# Weibull scaling of dielectric lifetime with facing length

Two neighbouring metal wires at different potentials stress the dielectric in the gap between them. A short comb and a long wiring network of the same cross-section differ in the amount of stressed gap. This section derives how the lifetime distribution depends on that amount.

## Premises and conventions

The **facing length** $L$ is the total length of gap between wires of different potential, with each gap counted once. The **lifetime** $T_L$ is the time from the start of stress to the first dielectric breakdown anywhere along $L$. The survival probability and the failure fraction are

$$
S(L,t)=P(T_L>t),\qquad F(L,t)=1-S(L,t).
$$

The derivation uses four premises.

1. **Weakest link.** The structure fails when any part of its gap breaks down.
2. **Independence.** Breakdown times of non-overlapping parts of the gap are statistically independent.
3. **Uniformity.** Parts of equal length have equal lifetime distributions. Spacing, wire height, voltage, temperature and dielectric are the same along the gap and in all structures compared, and the stress is constant in time.
4. **Weibull law.** The lifetime of a structure of some reference length $L_0$ obeys
$$
F(L_0,t)=1-\exp\left[-\left(\frac{t}{\eta_0}\right)^{\beta}\right],\qquad \eta_0>0,\ \beta>0 .
$$

Here $\beta$ is the Weibull slope and $\eta_0$ is the characteristic life. Setting $t=\eta_0$ gives $F=1-e^{-1}$, so $\eta_0$ is the time at which this fraction of the structures has failed. For $t>0$ the survival probability is taken to lie strictly between 0 and 1.

Since the wire height $w$ is common to all structures, the facing area is $A=wL$, and $A_2/A_1=L_2/L_1$. Every length ratio below may therefore be read as an area ratio.

## Survival as a function of length

Join two gaps of lengths $L$ and $L'$ into one structure. By premise 1 it survives to time $t$ if and only if both parts survive to $t$. By premise 2 the probability of this joint event is a product, and by premise 3 each factor depends on the length of its part and on $t$:

$$
S(L+L',t)=S(L,t)\,S(L',t). \tag{1}
$$

Fix $t>0$ and define

$$
\Phi(L)=-\ln S(L,t)>0 .
$$

The logarithm of equation (1) is

$$
\Phi(L+L')=\Phi(L)+\Phi(L'). \tag{2}
$$

The solution of equation (2) follows in three steps.

**Integer multiples.** Repeated use of equation (2) gives $\Phi(nL)=n\,\Phi(L)$ for every positive integer $n$.

**Rational multiples.** Apply the first step to $m$ pieces of length $L_0/m$. This gives $\Phi(L_0)=m\,\Phi(L_0/m)$, so $\Phi(L_0/m)=\Phi(L_0)/m$. Joining $n$ such pieces gives

$$
\Phi\left(\frac{n}{m}L_0\right)=\frac{n}{m}\,\Phi(L_0).
$$

**Real multiples.** Because $\Phi$ is positive, equation (2) implies $\Phi(L+L')>\Phi(L)$, so $\Phi$ increases with length. Let $x>0$ be real, and choose positive rationals $q<x<q'$. Then

$$
q\,\Phi(L_0)<\Phi(xL_0)<q'\,\Phi(L_0).
$$

Both $q$ and $q'$ can be brought as close to $x$ as desired, which forces $\Phi(xL_0)=x\,\Phi(L_0)$.

With $x=L/L_0$ and the abbreviation $H_0(t)=-\ln S(L_0,t)$, the result is

$$
S(L,t)=\exp\left[-\frac{L}{L_0}H_0(t)\right]=\left[S(L_0,t)\right]^{L/L_0}. \tag{3}
$$

Equation (3) rests on premises 1 to 3. The Weibull law has not yet been used.

### Failure fractions at equal time

Apply equation (3) to two structures and eliminate $H_0(t)$:

$$
F(L_2,t)=1-\left[1-F(L_1,t)\right]^{L_2/L_1}. \tag{4}
$$

For $L_2\ge L_1$, Bernoulli's inequality $(1-u)^n\ge 1-nu$, valid for $n\ge 1$ and $0\le u\le 1$, gives the bound

$$
F(L_2,t)\le \frac{L_2}{L_1}\,F(L_1,t). \tag{5}
$$

The failure fraction of the longer structure is thus at most the length ratio times that of the shorter one.

## The Weibull law at any length

Premise 4 states that $H_0(t)=(t/\eta_0)^\beta$. Insert this into equation (3):

$$
F(L,t)=1-\exp\left[-\frac{L}{L_0}\left(\frac{t}{\eta_0}\right)^{\beta}\right]. \tag{6}
$$

The prefactor can be absorbed into the time scale, since

$$
\frac{L}{L_0}\left(\frac{t}{\eta_0}\right)^{\beta}
=\left(\frac{t}{\eta_0\,(L_0/L)^{1/\beta}}\right)^{\beta}.
$$

Hence the lifetime at length $L$ is again Weibull distributed, with the same slope $\beta$ and the characteristic life

$$
\eta(L)=\eta_0\left(\frac{L_0}{L}\right)^{1/\beta}. \tag{7}
$$

The choice of $L_0$ is therefore a matter of convention: any length may serve as the reference, provided that $\eta_0$ is changed according to equation (7).

## Lifetime at a fixed failure fraction

Let $t_F(L)$ be the time at which a fraction $F$ of structures of length $L$ has failed, with $0<F<1$. Rearranging equation (6) gives

$$
\frac{L}{L_0}\left(\frac{t_F}{\eta_0}\right)^\beta=-\ln(1-F).
$$

The right-hand side is positive. Solving for the time yields

$$
t_F(L)=\eta_0\left(\frac{L_0}{L}\right)^{1/\beta}\left[-\ln(1-F)\right]^{1/\beta}. \tag{8}
$$

Write equation (8) for $L_1$ and $L_2$ at the same $F$ and divide. The factors $\eta_0$, $L_0$ and $-\ln(1-F)$ cancel:

$$
\boxed{\frac{t_2}{t_1}=\left(\frac{L_1}{L_2}\right)^{1/\beta}=\left(\frac{A_1}{A_2}\right)^{1/\beta}} \tag{9}
$$

The ratio is the same at every failure fraction. For $L_2>L_1$ it is smaller than one, so the longer structure has the shorter lifetime.

If the failure fraction changes along with the length, the logarithms no longer cancel. Equation (8) then gives

$$
\frac{t_{F_2}(L_2)}{t_{F_1}(L_1)}
=\left[\frac{L_1}{L_2}\,\frac{\ln(1-F_2)}{\ln(1-F_1)}\right]^{1/\beta}. \tag{10}
$$

### Dependence on the slope

The logarithm of equation (9) is $\ln(t_2/t_1)=-\ln(L_2/L_1)/\beta$. Its derivative with respect to the slope is

$$
\frac{\partial}{\partial\beta}\ln\frac{t_2}{t_1}=\frac{1}{\beta^2}\ln\frac{L_2}{L_1}. \tag{11}
$$

For $L_2>L_1$ this is positive: a larger slope means a smaller loss of lifetime on scaling up. A small error $\delta\beta$ in the slope changes the logarithm of the predicted ratio, to first order, by $\delta\beta\,\ln(L_2/L_1)/\beta^2$. The error thus grows with the logarithm of the length ratio.

## The Weibull plot

A Weibull plot has the horizontal coordinate $\ln t$, with $t$ divided by a fixed unit of time, and the vertical coordinate

$$
W=\ln\left[-\ln(1-F)\right].
$$

Taking the logarithm twice in equation (6) gives

$$
W(L,t)=\beta\ln\frac{t}{\eta_0}+\ln\frac{L}{L_0}. \tag{12}
$$

This is a straight line in $\ln t$ with slope $\beta$. Length enters through the additive term alone. At equal time,

$$
W(L_2,t)-W(L_1,t)=\ln\frac{L_2}{L_1}=\ln\frac{A_2}{A_1}. \tag{13}
$$

The line therefore moves up by $\ln(L_2/L_1)$ when the length increases, and keeps its slope. At equal $W$, which means equal $F$, equation (12) gives

$$
\ln t_2-\ln t_1=-\frac{1}{\beta}\ln\frac{L_2}{L_1}.
$$

This horizontal displacement is the logarithm of equation (9). The vertical and horizontal displacements describe one and the same translation of a line of slope $\beta$.

Data from several lengths can be brought onto one line by subtracting $\ln(L/L_0)$ from each $W$. By equation (12), the corrected ordinate is $\beta\ln(t/\eta_0)$ for every length.

## What the Weibull premise contributes

The vertical shift does not need premise 4. Equation (3) gives, for any $H_0(t)$,

$$
W(L,t)=\ln H_0(t)+\ln\frac{L}{L_0},
$$

so the plot, straight or curved, moves up by $\ln(L_2/L_1)$ without a change of shape. The lifetime ratio is more demanding. Suppose that $H_0$ is continuous and rises strictly from 0 to infinity, and let $G$ be its inverse function. Equation (3) then gives

$$
t_F(L)=G\left(\frac{L_0}{L}\,[-\ln(1-F)]\right).
$$

Now require that $t_2/t_1$ depend on $L_1/L_2$ and not on $F$. With $u=(L_0/L_1)[-\ln(1-F)]$ and $k=L_1/L_2$, the requirement reads

$$
\frac{G(ku)}{G(u)}=r(k)\qquad\text{for all } k,u>0. \tag{14}
$$

Setting $u=1$ shows that $r(k)=G(k)/G(1)$. It follows that

$$
r(ku)=\frac{G(ku)}{G(u)}\,\frac{G(u)}{G(1)}=r(k)\,r(u).
$$

Define $g(z)=\ln r(e^z)$. This function is strictly increasing and satisfies $g(z+z')=g(z)+g(z')$. For positive arguments it obeys the conditions under which equation (2) was solved, so it is proportional to $z$. Since $g(0)=0$ implies $g(-z)=-g(z)$, the same proportionality holds for negative arguments. Call the positive constant of proportionality $1/\beta$. Then

$$
r(k)=k^{1/\beta},\qquad G(u)=G(1)\,u^{1/\beta},\qquad H_0(t)=\left(\frac{t}{G(1)}\right)^{\beta}.
$$

This is the Weibull law with $\eta_0=G(1)$. Under premises 1 to 3 and the stated conditions on $H_0$, a lifetime ratio independent of the failure fraction is thus equivalent to premise 4.

## Mean and spread

The mean lifetime scales in the same way. Integration by parts gives $\langle T_L\rangle=\int_0^\infty S(L,t)\,dt$, because $tS$ vanishes at both limits. Substitute $v=(t/\eta)^\beta$, with $\eta=\eta(L)$ and $dt=(\eta/\beta)\,v^{1/\beta-1}dv$:

$$
\langle T_L\rangle=\frac{\eta}{\beta}\int_0^\infty v^{1/\beta-1}e^{-v}\,dv
=\frac{\eta}{\beta}\,\Gamma\left(\frac1\beta\right)
=\eta(L)\,\Gamma\left(1+\frac1\beta\right). \tag{15}
$$

The same substitution in $\langle T_L^2\rangle=2\int_0^\infty t\,S(L,t)\,dt$ gives

$$
\langle T_L^2\rangle=\frac{2\eta^2}{\beta}\,\Gamma\left(\frac2\beta\right)=\eta(L)^2\,\Gamma\left(1+\frac2\beta\right). \tag{16}
$$

The mean and the standard deviation are both proportional to $\eta(L)$. Their ratio depends on $\beta$ and not on length, in agreement with the unchanged slope of the plot.

## Illustration: from a comb to a wiring network

Consider a model SiCOH dielectric between minimum-spaced metal wires. The test comb has a facing length $L_1$ of 1 cm, and the wiring network has a facing length $L_2$ of 1 km. Both are held at the same operating voltage and temperature. The Weibull slope is assumed to be $\beta=$ 1, and the characteristic life of the comb under these conditions is assumed to be $\eta_1=$ 10¹⁵ s. The network is required to have a failure fraction of at most $F_s=$ 0.001 at the service time $t_s=$ 3 × 10⁸ s.

The length ratio $L_2/L_1$ is 1.00 × 10⁵. By equation (13), the Weibull line moves up by 11.5. By equation (9), every lifetime at fixed failure fraction is multiplied by 1.00 × 10⁻⁵.

Equation (7) gives the characteristic life of the network. Equation (8) gives the times at which the fraction $F_s$ has failed. The comb's failure fraction at $t_s$ follows from its Weibull law, and equation (4) converts it to that of the network:

| Quantity | Comb | Network |
|---|---|---|
| Characteristic life (s) | 10¹⁵ | 1.00 × 10¹⁰ |
| Time to failure fraction $F_s$ (s) | 1.00 × 10¹² | 1.00 × 10⁷ |
| Failure fraction at $t_s$ | 3.00 × 10⁻⁷ | 0.0296 |

The comb reaches the fraction $F_s$ after the service time, whereas the network reaches it before. The comb would meet the requirement and the network does not, although both contain the same dielectric under the same stress. The network's failure fraction at $t_s$ lies below the bound of equation (5), which is 0.0300.

Compared with the comb, the network reaches every failure fraction earlier by the same factor of 1.00 × 10⁵. The plot shows this as a constant horizontal displacement between the two curves of failure fraction against stress time, with $\beta=$ 1, $\eta_1=$ 10¹⁵ s and facing lengths of 1 cm and 1 km held fixed. At the service time $t_s$, the comb's curve lies below the allowed fraction $F_s$ and the network's curve lies above it.

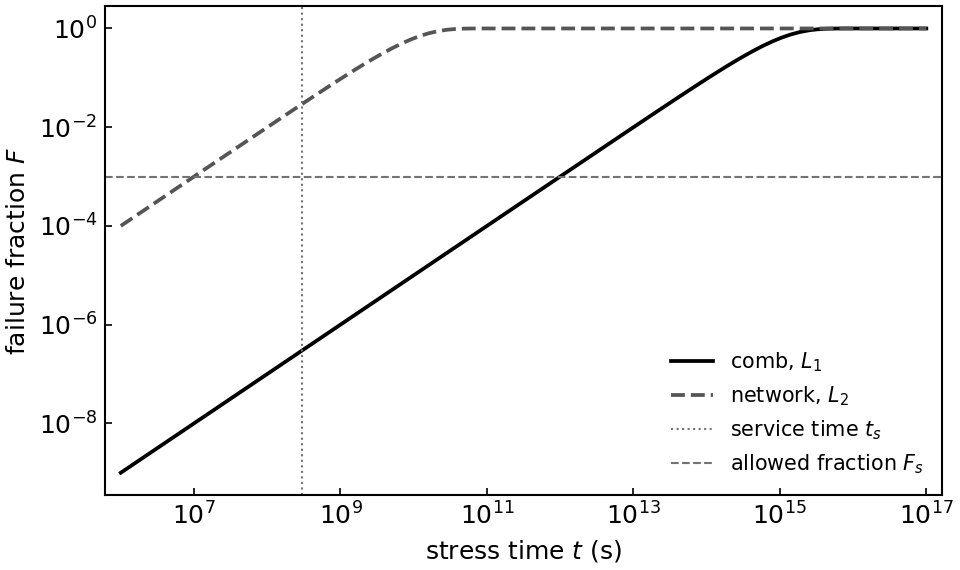

The comb life that the requirement demands follows by setting $F(L_2,t_s)=F_s$ in equation (6), with $L_1$ as the reference length:

$$
\eta_{1,\mathrm{req}}=t_s\left[\frac{L_2/L_1}{-\ln(1-F_s)}\right]^{1/\beta}.
$$

In this model the comb needs a characteristic life of at least 3.00 × 10¹⁶ s, which is 30.0 times the assumed value.